\section{Pitch-dependent placement error from coma}

A lens with coma displaces the image of a grating by an amount that depends on the grating pitch. For coherent imaging with three diffraction orders, the displacement follows from the aberration at two opposite points of the pupil. The derivation below gives its sign and magnitude, and the pitch at which it vanishes.

\subsection{Premises and conventions}

\paragraph{Illumination.} A plane wave of vacuum wavelength $\lambda$ falls on the mask at normal incidence. Fields carry the time factor $e^{-i\omega t}$. The grating lines run along $y$, and the electric field is polarized along $y$ as well. Every diffracted order then travels in the $xz$ plane with its electric field along $y$, so that the orders add as scalars.

\paragraph{Mask.} The mask is thin and has pitch $Mp$, where $M$ is the reduction ratio of the lens. All lengths below are on the wafer scale, on which the pitch is $p$. The axis $x$ is oriented so that the aberration-free image is upright in these coordinates. Each period has a clear space of width $w$, with $0<w<p$, and is opaque elsewhere. With the origin at the centre of a clear space, the transmission is
\begin{equation}
t(x)=\sum_{m=-\infty}^{\infty}t_m\,e^{2\pi i m x/p},
\qquad
t_0=\frac{w}{p},
\qquad
t_m=\frac1p\int_{-w/2}^{w/2}\cos\frac{2\pi m x}{p}\,dx=\frac{\sin(\pi m w/p)}{\pi m}\quad(m\neq0).
\label{eq:fourier}
\end{equation}
The sine part of the Fourier integral vanishes because $t(x)$ is even. Hence $t_{-m}=t_m$, and both $t_0$ and $t_1$ are positive.

\paragraph{Pupil.} The lens obeys the sine condition and has image-side numerical aperture $\mathrm{NA}$. Normalized polar coordinates $(\rho,\theta)$ describe its pupil, with $\rho=1$ at the edge and $\theta=0$ along $+x$. The pupil point $(\rho,\theta)$ sends to the image a plane wave whose dependence on $x$ is
\begin{equation}
\exp\!\left(\frac{2\pi i}{\lambda}\,\mathrm{NA}\,\rho\cos\theta\;x\right).
\label{eq:planewave}
\end{equation}
The amplitude transmission of the pupil is a positive function $A(\rho)$ for $\rho\le1$ and zero outside.

\paragraph{Aberration.} The wavefront aberration $W(\rho,\theta)$ is a length. It multiplies the field at the pupil by $\exp(2\pi iW/\lambda)$, so that positive $W$ advances the phase of the complex amplitude. The opposite sign convention for $W$ reverses the sign of the displacement and leaves its magnitude unchanged. Fringe coma along $x$ is
\begin{equation}
W(\rho,\theta)=Z_7\,(3\rho^3-2\rho)\cos\theta ,
\label{eq:coma}
\end{equation}
where the coefficient $Z_7$ is also a length. A coefficient $\zeta_7$ quoted in waves corresponds to $Z_7=\lambda\zeta_7$.

\subsection{The orders in the pupil}

On the mask side, order $m$ leaves at an angle whose sine is $m\lambda/(Mp)$. The sine condition multiplies this by $M$, so the image-side direction has the numerical-aperture component $m\lambda/p$. Comparison with \eqref{eq:planewave} gives $\mathrm{NA}\,\rho\cos\theta=m\lambda/p$. The first orders therefore cross the pupil at $\theta=0$ and $\theta=\pi$, both at the radius
\begin{equation}
r=\frac{\lambda}{p\,\mathrm{NA}} .
\label{eq:r}
\end{equation}
Order $m$ lies at radius $|m|r$. Three-beam imaging means that the orders $0$ and $\pm1$ pass while $\pm2$ and all higher orders are blocked. This requires $r\le1<2r$, or
\begin{equation}
\frac{\lambda}{\mathrm{NA}}\le p<\frac{2\lambda}{\mathrm{NA}} .
\label{eq:window}
\end{equation}

\subsection{The image for a general aberration}

Let $W_0$, $W_+$ and $W_-$ be the values of $W$ at the orders $0$, $+1$ and $-1$. Write $k=2\pi/\lambda$ and $K=2\pi/p$, and let $a_0=A(0)t_0$ and $a_1=A(r)t_1$ be the positive amplitudes that pass the lens. The image field is
\begin{equation}
E(x)=a_0e^{ikW_0}+a_1e^{i(Kx+kW_+)}+a_1e^{i(-Kx+kW_-)} .
\label{eq:field}
\end{equation}
Separate the aberration at the first orders into its even and odd parts,
\begin{equation}
W_{\mathrm e}=\frac{W_++W_-}{2},
\qquad
W_{\mathrm o}=\frac{W_+-W_-}{2},
\label{eq:evenodd}
\end{equation}
so that $W_\pm=W_{\mathrm e}\pm W_{\mathrm o}$. The factor $e^{ikW_{\mathrm e}}$ is common to both first orders, and the remaining two exponentials combine to a cosine:
\begin{equation}
E(x)=a_0e^{ikW_0}+2a_1e^{ikW_{\mathrm e}}\cos u,
\qquad
u=Kx+kW_{\mathrm o}.
\label{eq:fieldu}
\end{equation}
The squared magnitude is the sum of the two squared amplitudes and an interference term,
\begin{equation}
I(x)=a_0^2+4a_1^2\cos^2u+4a_0a_1C\cos u,
\qquad
C=\cos\!\big[k(W_{\mathrm e}-W_0)\big].
\label{eq:intensity}
\end{equation}

The two parts of the aberration thus have separate effects. The even part enters through $C$ and changes the shape of the intensity profile. The odd part enters through $u$ and translates the profile. To read off the translation, write $u=K(x-\Delta)$. Then $-K\Delta=kW_{\mathrm o}$, and
\begin{equation}
\Delta=-\frac{k}{K}\,W_{\mathrm o}=-\frac{p}{\lambda}\,W_{\mathrm o}.
\label{eq:shiftgeneral}
\end{equation}
A periodic image determines its translation up to a multiple of $p$. Equation~\eqref{eq:shiftgeneral} selects the branch that grows continuously from zero as the aberration is turned on.

\subsection{The centre of the printed feature}

The translation $\Delta$ is also the displacement of the bright feature, provided that $C>0$. Under this condition both terms of \eqref{eq:intensity} that depend on $u$ reach their largest values at $\cos u=1$. The brightest point of the period is then $u=0$, which is $x=\Delta$.

The same holds for a feature defined by an intensity threshold. Let the threshold lie between the minimum and the maximum of $I$. The bright feature is the interval around $u=0$ in which $I$ exceeds the threshold. Since $I$ is an even function of $u$, the two ends of this interval are $u=-u_{\mathrm t}$ and $u=+u_{\mathrm t}$. In the image they lie at
\begin{equation}
x_\pm=\Delta\pm\frac{u_{\mathrm t}}{K},
\label{eq:edges}
\end{equation}
and their midpoint is $\Delta$ for every such threshold. The width $2u_{\mathrm t}/K$ does not contain $W_{\mathrm o}$. An odd aberration therefore moves the feature and leaves its width unchanged.

\subsection{The displacement due to coma}

For the coma of \eqref{eq:coma}, $W_0=0$ because the radial polynomial vanishes at the centre of the pupil. At the first orders $\cos\theta=\pm1$, so that
\begin{equation}
W_\pm=\pm Z_7(3r^3-2r),
\qquad
W_{\mathrm e}=0,
\qquad
W_{\mathrm o}=Z_7\,r\,(3r^2-2).
\label{eq:comavalues}
\end{equation}
Hence $C=1$, and the condition $C>0$ is met. Insertion into \eqref{eq:shiftgeneral} gives
\begin{equation}
\Delta=-\frac{p\,r}{\lambda}\,Z_7(3r^2-2).
\label{eq:insert}
\end{equation}
By \eqref{eq:r}, $pr/\lambda=1/\mathrm{NA}$, and the result is
\begin{equation}
\boxed{\;
\Delta=-\frac{Z_7\,(3r^2-2)}{\mathrm{NA}},
\qquad
r=\frac{\lambda}{p\,\mathrm{NA}}
\;}
\label{eq:main}
\end{equation}
with magnitude $|Z_7(3r^2-2)|/\mathrm{NA}$. No expansion in powers of $Z_7$ was made. The displacement is linear in $Z_7$ because the phase of each first order is linear in $Z_7$. The amplitudes $a_0$ and $a_1$ have dropped out, so the displacement does not depend on the clear width $w$.

\subsection{The null pitch}

For $Z_7\neq0$, the displacement \eqref{eq:main} vanishes when $3r^2=2$. The positive solution is $r=\sqrt{2/3}$, and \eqref{eq:r} converts it to the pitch
\begin{equation}
\boxed{\;p_0=\sqrt{\frac32}\,\frac{\lambda}{\mathrm{NA}}\;}
\label{eq:null}
\end{equation}
Because $1<\sqrt{3/2}<2$, this pitch lies inside the three-beam window \eqref{eq:window}. At $p_0$ the first orders pass through the circle on which the radial polynomial of coma is zero, and all three orders have the same aberration phase.

The dependence on pitch becomes explicit when $r$ is eliminated:
\begin{equation}
\Delta(p)=\frac{Z_7}{\mathrm{NA}}\left(2-\frac{3\lambda^2}{p^2\,\mathrm{NA}^2}\right),
\qquad
\frac{d\Delta}{dp}=\frac{6Z_7\lambda^2}{p^3\,\mathrm{NA}^3}.
\label{eq:pitch}
\end{equation}
The derivative has the sign of $Z_7$ throughout the window, so $\Delta$ is monotonic in $p$ and crosses zero once. For $Z_7>0$, gratings with $p<p_0$ move toward $-x$ and gratings with $p>p_0$ move toward $+x$. At the lower end of the window, $r=1$ and $\Delta=-Z_7/\mathrm{NA}$. Toward the upper end, $r\to1/2$ and $\Delta\to 5Z_7/(4\,\mathrm{NA})$.

The slope at the null follows from $\lambda^2/(p_0^2\,\mathrm{NA}^2)=2/3$:
\begin{equation}
\left.\frac{d\Delta}{dp}\right|_{p_0}
=\frac{6Z_7}{\mathrm{NA}\,p_0}\cdot\frac23
=\frac{4Z_7}{\mathrm{NA}\,p_0}
=4\sqrt{\frac23}\;\frac{Z_7}{\lambda}.
\label{eq:slope}
\end{equation}
To first order in $p-p_0$, the displacement is this slope times $p-p_0$. The slope depends on the coma in waves and on no other parameter.

\subsection{The tilt reference}

The position of the null depends on the linear term in \eqref{eq:coma}. Its coefficient follows from the requirement that coma be orthogonal to tilt over the uniformly weighted unit disk. For a trial polynomial $3\rho^3-c\rho$, the overlap with the tilt function $\rho\cos\theta$ is
\begin{equation}
\int_0^{2\pi}\!\!\cos^2\theta\,d\theta\int_0^1(3\rho^3-c\rho)\,\rho\;\rho\,d\rho
=\pi\left(\frac12-\frac c4\right),
\label{eq:orth}
\end{equation}
which vanishes for $c=2$.

Now add a tilt $Z_2\,\rho\cos\theta$ to the aberration, with $Z_2$ a length. It contributes $Z_2r$ to $W_{\mathrm o}$ and nothing to $W_{\mathrm e}$ or $W_0$. Equation~\eqref{eq:shiftgeneral} then gives
\begin{equation}
\Delta=-\frac{Z_2+Z_7(3r^2-2)}{\mathrm{NA}} .
\label{eq:tilt}
\end{equation}
Tilt moves gratings of every pitch by the same amount, $-Z_2/\mathrm{NA}$. The condition for zero displacement becomes
\begin{equation}
r^2=\frac13\left(2-\frac{Z_2}{Z_7}\right),
\label{eq:nulltilt}
\end{equation}
which meets the three-beam condition $1/4<r^2\le1$ when $-1\le Z_2/Z_7<5/4$. The null pitch \eqref{eq:null} thus belongs to the reference $Z_2=0$.

The relative displacement of two gratings is free of this choice. For pitches $p_1$ and $p_2$ in the window, the constant terms cancel in the difference:
\begin{equation}
\Delta(p_1)-\Delta(p_2)
=-\frac{3Z_7\lambda^2}{\mathrm{NA}^3}\left(\frac1{p_1^2}-\frac1{p_2^2}\right).
\label{eq:difference}
\end{equation}
This difference isolates the cubic term of coma. If $p_2=p_0$, it equals the displacement of the first grating at $Z_2=0$.

\subsection{Rotated gratings}

Let the grating vector make an angle $\varphi$ with the $x$ axis, and let the illumination again be polarized along the lines. The first orders then cross the pupil at $(r,\varphi)$ and $(r,\varphi+\pi)$. The cosine in \eqref{eq:coma} takes the values $\cos\varphi$ and $-\cos\varphi$, so $W_{\mathrm o}$ is multiplied by $\cos\varphi$. The displacement along the grating vector is
\begin{equation}
\Delta_\varphi=-\frac{Z_7(3r^2-2)}{\mathrm{NA}}\cos\varphi .
\label{eq:rotated}
\end{equation}
For $\cos\varphi\neq0$ the null pitch is unchanged. For $\varphi=\pi/2$ the displacement vanishes at every pitch, because both first orders then lie on the line $\cos\theta=0$, where this coma is zero.

\subsection{Numerical illustration}

A KrF laser exposure is specified by $\lambda=$ 248 nm and $\mathrm{NA}=$ 0.7. The grating has the pitch $p=$ 400 nm on the wafer scale, and its grating vector points along $x$. The lens is a model with an assumed coma coefficient $\zeta_7=$ 0.02 waves and with no other aberration. In length units,
\begin{equation}
Z_7=\lambda\zeta_7=4.96\ \text{nm}.
\end{equation}

The three-beam window \eqref{eq:window} extends from 354 nm to 709 nm and contains the chosen pitch. The first orders cross the pupil at
\begin{equation}
r=\frac{\lambda}{p\,\mathrm{NA}}=0.886,
\qquad
3r^2-2=0.353.
\end{equation}
The displacement follows from \eqref{eq:main}:
\begin{equation}
\Delta=-\frac{Z_7(3r^2-2)}{\mathrm{NA}}=-2.50\ \text{nm}.
\end{equation}
The null pitch for the same wavelength and aperture is
\begin{equation}
p_0=\sqrt{\frac32}\,\frac{\lambda}{\mathrm{NA}}=434\ \text{nm}.
\end{equation}
The grating pitch is smaller than $p_0$ and $Z_7$ is positive, so the image moves toward $-x$, in agreement with the sign of $\Delta$.

The plot below shows the displacement $\Delta$ against the pitch $p$ across the three-beam window, with $\lambda=$ 248 nm, $\mathrm{NA}=$ 0.7 and $\zeta_7=$ 0.02 waves held fixed. The displacement rises monotonically, crosses zero at $p_0$, and changes most rapidly with pitch at the lower end of the window.

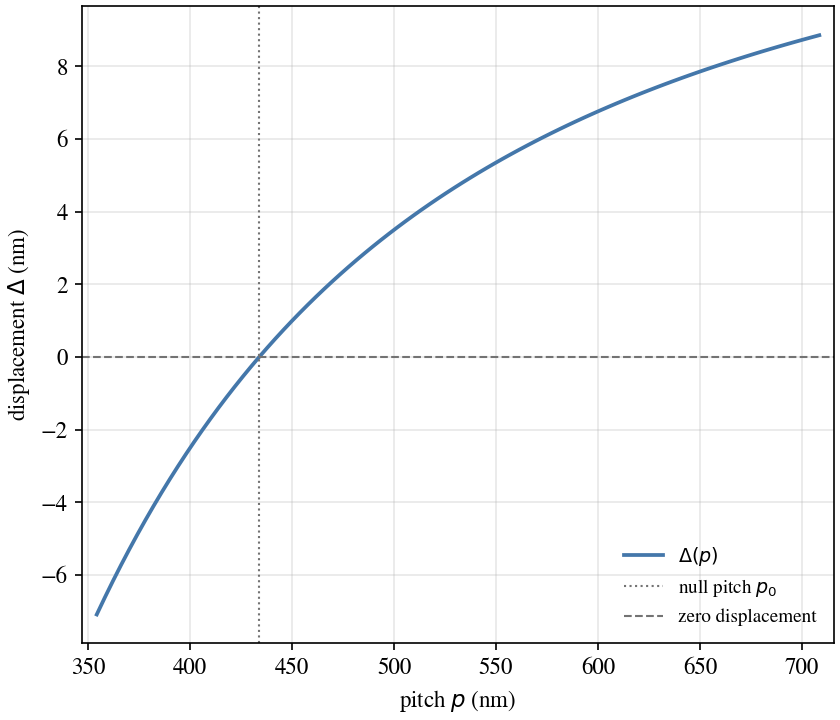

